Following one slow terrace on very flat Si(001) today, at 1200 K with the current-induced force pointing down the steps. "Slow" means that adatoms cross it 20 times less easily than its fast neighbours. Both kinds start 2000 nm wide. Drift alone would narrow my terrace at a constant rate $|R|$; the new run of the continuum model adds elastic repulsion between the steps. The plot shows what fraction of $|R|$ the repulsion takes away.

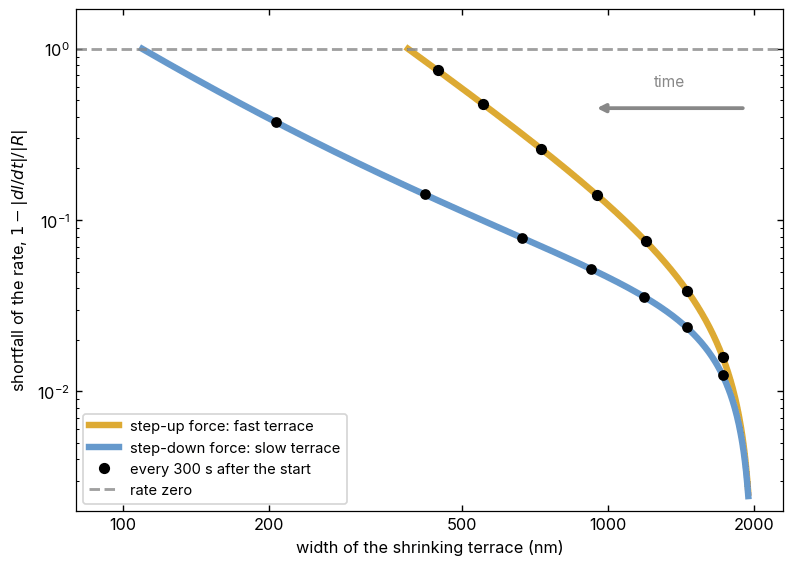

My terrace is the blue line, entering at the lower right and moving left. The yellow line is a fast terrace shrinking under the reversed force. At equal width the repulsion pushes equally hard on both, yet yellow loses more of its rate. Why, and why by that much?

Repulsion sets up a density difference between neighbouring steps, and atoms flow back to reopen the narrow terrace. The flux across a terrace goes as diffusivity over width, $D/l$. If all of it crossed the shrinking terrace itself, yellow would lie a factor of 20 above blue at every width. At 1000 nm I read about 0.12 and 0.047, a factor of only 2.6.

So there must be a second route. The step at the upper edge of my terrace can lose atoms downhill across the terrace, or back uphill across the wide fast neighbour. Both routes help to reopen it. The two widths always add up to 4000 nm, so at 1000 nm, with the slow diffusivity set to 1:

$$\frac{\text{yellow}}{\text{blue}}=\frac{20/1000+1/3000}{20/3000+1/1000}\approx 2.65$$

That fits. It also says that 87% of the return effect on my terrace comes from its neighbour, three times as wide but 20 times as fast.

Now follow it further left. The two routes are equal when

$$\frac{1}{l}=\frac{20}{4000-l}\quad\Rightarrow\quad l\approx 190\ \text{nm},$$

just past the last black dot on blue, so it takes more than 2100 s to get there. From then on the terrace's own surface is the main route.

The shape should show the handover. For a narrow terrace the repulsion grows as $1/l$. The neighbour's width hardly changes any more, so its route gives a log-log slope near −1. The terrace's own route brings another $1/l$ and a slope of −2. Blue does steepen towards its upper left end, while yellow, whose own route is the fast one, is already close to −2 there.

Last check, at the halt. Taking the width where blue meets the dashed line and putting it into the same two terms, I get a little under two thirds for the terrace's own route. The neighbour still matters at the very end.

Note for later: the model keeps all slow terraces equally wide. In a long staircase, small differences between them would grow over about 3 hours, so this halt is a pause.